\section*{Knock-in tails from a thin boron layer in plasma doping}

An ion that crosses a thin dopant layer can strike a layer atom and drive it into the substrate. The seven problems below derive the depth profile of these knocked-in atoms,
\begin{equation}
C(x)\propto x^{-1-2m/(4m+1)}\qquad (0<x<x_m),
\label{goal}
\end{equation}
where $x_m$ is the largest recoil depth and $m$ is the exponent of the scattering law. The last two problems apply it to a boron monolayer struck by the fragments of BF$_2^+$ ions, with $m=1/3$.

\subsection*{Premises and conventions}

\begin{itemize}
\item Ions arrive along the surface normal. The depth $x$ is counted into the substrate from the layer, whose thickness is set to zero. The layer holds $N_s$ atoms per area.
\item An ion of mass $M_1$ and energy $E$ meets a layer atom of mass $M_2$ at rest. The collision is elastic and involves these two bodies alone. The struck atom receives the energy $T$ and leaves at the angle $\varphi$ to the normal.
\item The recoil moves on a straight line through a random substrate with $N$ atoms per volume. It loses energy by elastic collisions described by the same scattering law, as a continuous loss, and it stops after the path length $R(T)$.
\item The profile is taken to first order in the ion fluence $\Phi$: $N_s$ is held fixed, and an atom that has been knocked in stays where it stopped. Secondary recoils are left out. $C(x)$ counts atoms that came from the layer, so boron delivered by the ions themselves is not part of it.
\end{itemize}

The scattering law is a power law with $0<m<1$:
\begin{equation}
d\sigma=s(E)\left(\frac{T}{T_m}\right)^{-1-m}\frac{dT}{T_m},\qquad 0<T\le T_m,
\label{xsec}
\end{equation}
where $T_m$ is the largest energy transfer. At fixed $E$ this is $d\sigma\propto T^{-1-m}\,dT$. The area $s(E)$ sets its strength:
\begin{equation}
s(E)=\frac{\pi}{2}\lambda a^2\epsilon^{-2m},\qquad
\epsilon=\frac{4\pi\varepsilon_0\,a\,M_2E}{Z_1Z_2e^2(M_1+M_2)},
\label{strength}
\end{equation}
with the screening length
\begin{equation}
a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}}.
\label{screen}
\end{equation}
Here $a_0$ is the Bohr radius, $Z_1$ and $Z_2$ are the atomic numbers, and $\lambda$ is a dimensionless parameter taken to be the same for every pair of atoms.

\subsection*{Problem 1. At what angle does the recoil leave?}

Find the relation between $T$ and $\varphi$, and the largest transfer $T_m$.

\textbf{Solution.} Let $v$ be the ion's speed before the collision, $v'$ its speed afterwards, and $u$ the speed of the recoil. The ion's final momentum is its initial momentum minus that of the recoil, so
\begin{equation}
M_1^2v'^2=M_1^2v^2+M_2^2u^2-2M_1M_2\,vu\cos\varphi .
\end{equation}
Energy conservation, multiplied by $2M_1$, gives
\begin{equation}
M_1^2v'^2=M_1^2v^2-M_1M_2u^2 .
\end{equation}
Equate the right-hand sides and divide by $M_2u$:
\begin{equation}
u=\frac{2M_1}{M_1+M_2}\,v\cos\varphi .
\label{speed}
\end{equation}
With $T=M_2u^2/2$ and $E=M_1v^2/2$ this becomes
\begin{equation}
T=T_m\cos^2\varphi,\qquad T_m=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.
\label{angle}
\end{equation}
A recoil with the full transfer goes straight down. As $T\to0$, the direction approaches the plane of the surface.

\subsection*{Problem 2. How far does a recoil travel?}

Show that the scattering law gives $R(T)\propto T^{2m}$, and find the prefactor.

\textbf{Solution.} The recoil is now the moving particle and a substrate atom is the target. Write $s_s$ and $\gamma_s$ for $s$ and $\gamma$ of this pair. At the energy $E$ the stopping cross-section is the mean transfer weighted with \eqref{xsec}:
\begin{equation}
S(E)=\int_0^{\gamma_sE}T\,d\sigma=\frac{\gamma_s E\,s_s(E)}{1-m}.
\label{stop}
\end{equation}
The integral converges at its lower end because $m<1$. Since $s_s\propto E^{-2m}$, the stopping cross-section varies as $E^{1-2m}$. The energy loss per path length is $NS(E)$, so the path length to rest is
\begin{equation}
R(T)=\int_0^T\frac{dE}{N S(E)}=\frac{T}{2m\,N S(T)}=\frac{1-m}{2m\,\gamma_s N s_s(T)} .
\label{range}
\end{equation}
This integral converges because $m>0$. The remaining energy dependence is that of $1/s_s(T)$, hence $R\propto T^{2m}$. The range law therefore follows from the scattering law and needs no separate premise.

\subsection*{Problem 3. At what depth does a recoil of energy $T$ stop?}

Combine range and direction into one relation between $x$ and $T$.

\textbf{Solution.} On a straight path the depth is the path length times the cosine of the angle. Put $\tau=T/T_m$. From \eqref{angle}, $\cos\varphi=\sqrt{\tau}$, and from Problem 2, $R(T)=R(T_m)\,\tau^{2m}$. Therefore
\begin{equation}
x=R(T)\cos\varphi=x_m\,\tau^{2m+1/2},\qquad x_m=R(T_m).
\label{depth}
\end{equation}
The exponent is positive, so each depth between 0 and $x_m$ belongs to one energy:
\begin{equation}
\tau=\left(\frac{x}{x_m}\right)^{2/(4m+1)} .
\label{inverse}
\end{equation}
Low-energy recoils lose depth twice: their path is shorter, and it is more strongly inclined.

\subsection*{Problem 4. What is the depth profile?}

Find $C(x)$ with its prefactor, and the number of atoms per area knocked in beyond a depth $x$.

\textbf{Solution.} To first order in the fluence, $\Phi N_s\,d\sigma$ layer atoms per area receive an energy in $dT$. They stop in the corresponding interval $dx$, so $C\,dx=\Phi N_s\,d\sigma$ and
\begin{equation}
C(x)=\Phi N_s\,s\;\tau^{-1-m}\,\frac{d\tau}{dx}.
\end{equation}
Insert \eqref{inverse}. The derivative is
\begin{equation}
\frac{d\tau}{dx}=\frac{2}{(4m+1)\,x_m}\left(\frac{x}{x_m}\right)^{2/(4m+1)-1}.
\end{equation}
The factor $\tau^{-1-m}$ contributes the exponent $-2(1+m)/(4m+1)$. In the sum of exponents the terms $\pm2/(4m+1)$ cancel, which leaves
\begin{equation}
C(x)=\frac{2\,\Phi N_s\,s}{(4m+1)\,x_m}\left(\frac{x}{x_m}\right)^{-1-2m/(4m+1)},\qquad 0<x<x_m,
\label{profile}
\end{equation}
and $C=0$ for $x>x_m$. This is the law announced in \eqref{goal}.

Integration from $x$ to $x_m$ gives the knocked-in dose beyond $x$:
\begin{equation}
D(x)=\frac{\Phi N_s\,s}{m}\left[\left(\frac{x}{x_m}\right)^{-2m/(4m+1)}-1\right].
\label{dose}
\end{equation}
$D(x)$ grows without bound as $x\to0$, because the scattering law has no lower energy limit. A knocked-in dose in this model therefore has a meaning together with the depth beyond which it is counted.

For $m=1/3$ we have $4m+1=7/3$ and $2m/(4m+1)=2/7$, so
\begin{equation}
C(x)=\frac{6\,\Phi N_s\,s}{7\,x_m}\left(\frac{x}{x_m}\right)^{-9/7},\qquad
D(x)=3\,\Phi N_s\,s\left[\left(\frac{x}{x_m}\right)^{-2/7}-1\right].
\label{third}
\end{equation}

\subsection*{Problem 5. What does the recoil angle change?}

Suppose you sent every recoil straight down, with the same energies and ranges. Which profile would you get, and how does it compare with \eqref{profile}?

\textbf{Solution.} With $\cos\varphi$ replaced by 1, the depth is $x=x_m\tau^{2m}$, so $\tau=(x/x_m)^{1/(2m)}$. The steps of Problem 4 now give
\begin{equation}
C_0(x)=\frac{\Phi N_s\,s}{2m\,x_m}\left(\frac{x}{x_m}\right)^{-3/2}.
\label{forward}
\end{equation}
The exponent no longer depends on $m$. Divide by \eqref{profile}:
\begin{equation}
\frac{C_0(x)}{C(x)}=\frac{4m+1}{4m}\left(\frac{x}{x_m}\right)^{-1/(8m+2)} .
\label{ratio}
\end{equation}
For $x<x_m$ both factors exceed 1, so the straight-down assumption overstates the concentration at every depth of the tail. For $m=1/3$ the ratio is $7/4$ at $x=x_m$ and rises towards the surface as $(x/x_m)^{-3/14}$. The angle thus changes the exponent from $-3/2$ to $-9/7$, and a fit of $m$ to a measured slope has to include it.

\subsection*{Problem 6. What changes when the ion is BF$_2^+$?}

A BF$_2^+$ ion of energy $E_0$ breaks up at the surface into one B and two F atoms. Take the three fragments to keep the ion's velocity and to strike the layer independently. Find the combined profile.

\textbf{Solution.} At equal speed the energy is shared in proportion to mass:
\begin{equation}
E_i=\frac{M_i}{M_{\mathrm B}+2M_{\mathrm F}}\,E_0,\qquad i=\mathrm{B},\mathrm{F}.
\label{split}
\end{equation}
Each kind of fragment has its own strength $s_i=s(E_i)$ for collisions with layer boron, and its own depth limit $x_i=R(\gamma_iE_i)$. Independent fragments contribute additively. With $n_{\mathrm B}=1$, $n_{\mathrm F}=2$, and $\Phi$ counting BF$_2^+$ ions,
\begin{equation}
C(x)=\frac{6\,\Phi N_s}{7}\sum_{i:\;x<x_i}\frac{n_is_i}{x_i}\left(\frac{x}{x_i}\right)^{-9/7}.
\label{sum}
\end{equation}

Which fragment reaches deeper? By \eqref{speed}, the fastest boron recoil has the speed $2M_iv/(M_i+M_{\mathrm B})$. This equals $v$ for a boron fragment and is larger for the heavier fluorine. The range grows as $T^{2m}$, that is, as the speed to the power $4m=4/3$, so
\begin{equation}
\frac{x_{\mathrm F}}{x_{\mathrm B}}=\left(\frac{2M_{\mathrm F}}{M_{\mathrm F}+M_{\mathrm B}}\right)^{4/3}.
\label{cutratio}
\end{equation}
With masses of 11 u for boron and 19 u for fluorine the ratio is 1.37. Neither $\lambda$, nor the substrate density, nor $E_0$ enters it.

The combined profile therefore has two parts. For $x<x_{\mathrm B}$ both kinds of fragment contribute, and since both terms carry the same power of $x$, their sum follows $x^{-9/7}$ as well. At $x_{\mathrm B}$ the boron term ends and the concentration steps down. Between $x_{\mathrm B}$ and $x_{\mathrm F}$ the fluorine term continues with the same exponent and a smaller prefactor.

\subsection*{Problem 7. Put in numbers for a boron monolayer}

BF$_2^+$ ions reach the layer with $E_0=$ 5000 eV at a fluence of 1 ion per nm$^2$. The model uses these assumed parameters: a layer density $N_s$ of 10 boron atoms per nm$^2$, a scattering parameter $\lambda=$ 1.3, and a substrate density $N$ of 50 atoms per nm$^3$. Substrate atoms have the atomic number and rounded mass of silicon, 14 and 28 u. Find the depth limits, the profile and the knocked-in dose, and say what a higher ion energy does to the tail.

\textbf{Solution.} \emph{Energies and depth limits.} Equation \eqref{split} gives the boron fragment 1120 eV and each fluorine fragment 1940 eV. The largest transfers to layer boron are 1120 eV and 1800 eV, respectively. For $m=1/3$ the range \eqref{range} reduces to $R(T)=1/[\gamma_sNs_s(T)]$. It yields
\begin{itemize}
\item $x_{\mathrm B}=$ 12.1 nm for recoils struck by boron fragments,
\item $x_{\mathrm F}=$ 16.6 nm for recoils struck by fluorine fragments.
\end{itemize}

\emph{Profile.} The strengths from \eqref{strength} are $s_{\mathrm B}=$ 0.170 \AA$^2$ and $s_{\mathrm F}=$ 0.186 \AA$^2$. Equation \eqref{sum} then gives these concentrations of knocked-in layer boron, in atoms per nm$^3$:

\begin{center}
\begin{tabular}{rrrr}
\hline
Depth (nm) & struck by F & struck by B & total \\
\hline
2 & 0.0293 & 0.0122 & 0.0415 \\
5 & 0.00901 & 0.00376 & 0.0128 \\
10 & 0.00370 & 0.00154 & 0.00524 \\
14 & 0.00240 & 0 & 0.00240 \\
\hline
\end{tabular}
\end{center}

The first three depths lie above $x_{\mathrm B}$, on the surface side, and their totals follow $x^{-9/7}$. The last depth lies between the two limits, where fluorine alone contributes. Because both terms have the same exponent, fluorine supplies the same share of the tail at every depth smaller than $x_{\mathrm B}$: 70.6 percent. At $x_{\mathrm B}$ the total drops to this share of its value.

The depth $x$ is varied up to just below $x_{\mathrm F}$ in the plot of the total concentration and its fluorine part, with $E_0=$ 5000 eV, $\Phi=$ 1 nm$^{-2}$, $N_s=$ 10 nm$^{-2}$, $\lambda=$ 1.3 and $N=$ 50 nm$^{-3}$ held fixed. On logarithmic axes the two curves are parallel straight lines as far as $x_{\mathrm B}$. There the total steps down onto the fluorine line and follows it from then on.

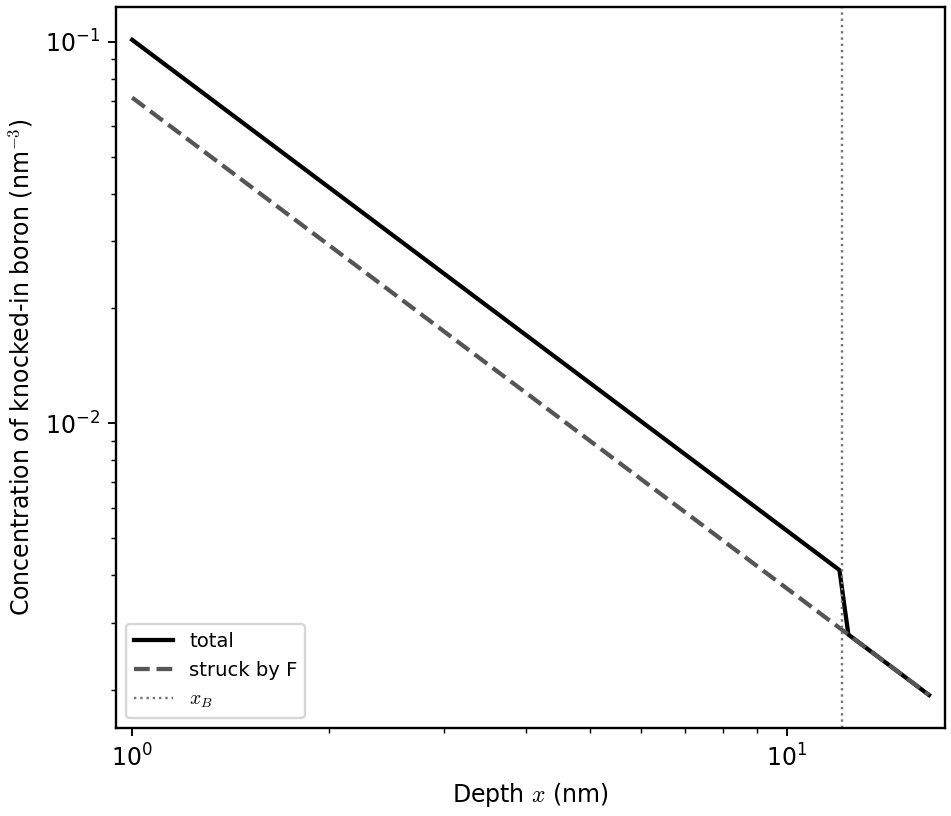

\emph{Dose.} Summing \eqref{third} over the fragments and dividing by $N_s$ gives the part of the layer driven beyond a chosen depth. It is 1.27 percent beyond 2 nm and 0.606 percent beyond 5 nm. Both are below 5 percent, so holding $N_s$ fixed is consistent with the loss of layer atoms to these depths.

\emph{Ion energy.} Both fragment energies are proportional to $E_0$. In \eqref{profile}, $s\propto E_0^{-2m}$ and $x_m\propto E_0^{2m}$, so at a fixed depth inside the tail
\begin{equation}
C\propto E_0^{-2m(2m+1)/(4m+1)}=E_0^{-10/21}\qquad (m=1/3).
\label{bias}
\end{equation}
Doubling $E_0$ multiplies the concentration at a fixed depth $x<x_{\mathrm B}$ by 0.719, while both depth limits grow by the factor 1.59. A higher energy thus makes the tail longer and lowers it at depths smaller than the original $x_{\mathrm B}$. The fluence multiplies the whole profile and leaves its limits and slope unchanged.

\emph{Role of the assumed parameters.} By \eqref{range}, the depth limits vary as $1/(\lambda N)$. The concentration at fixed depth varies as $s\,x_m^{2/7}$, hence as $\lambda^{5/7}N^{-2/7}$, and in proportion to $N_s$. The exponent contains none of them. For the boron monolayer under BF$_2^+$ fragments the result is
\begin{equation}
C(x)\propto x^{-9/7}\qquad (0<x<x_{\mathrm B}),
\end{equation}
with the same power and the reduced fluorine prefactor for $x_{\mathrm B}<x<x_{\mathrm F}$.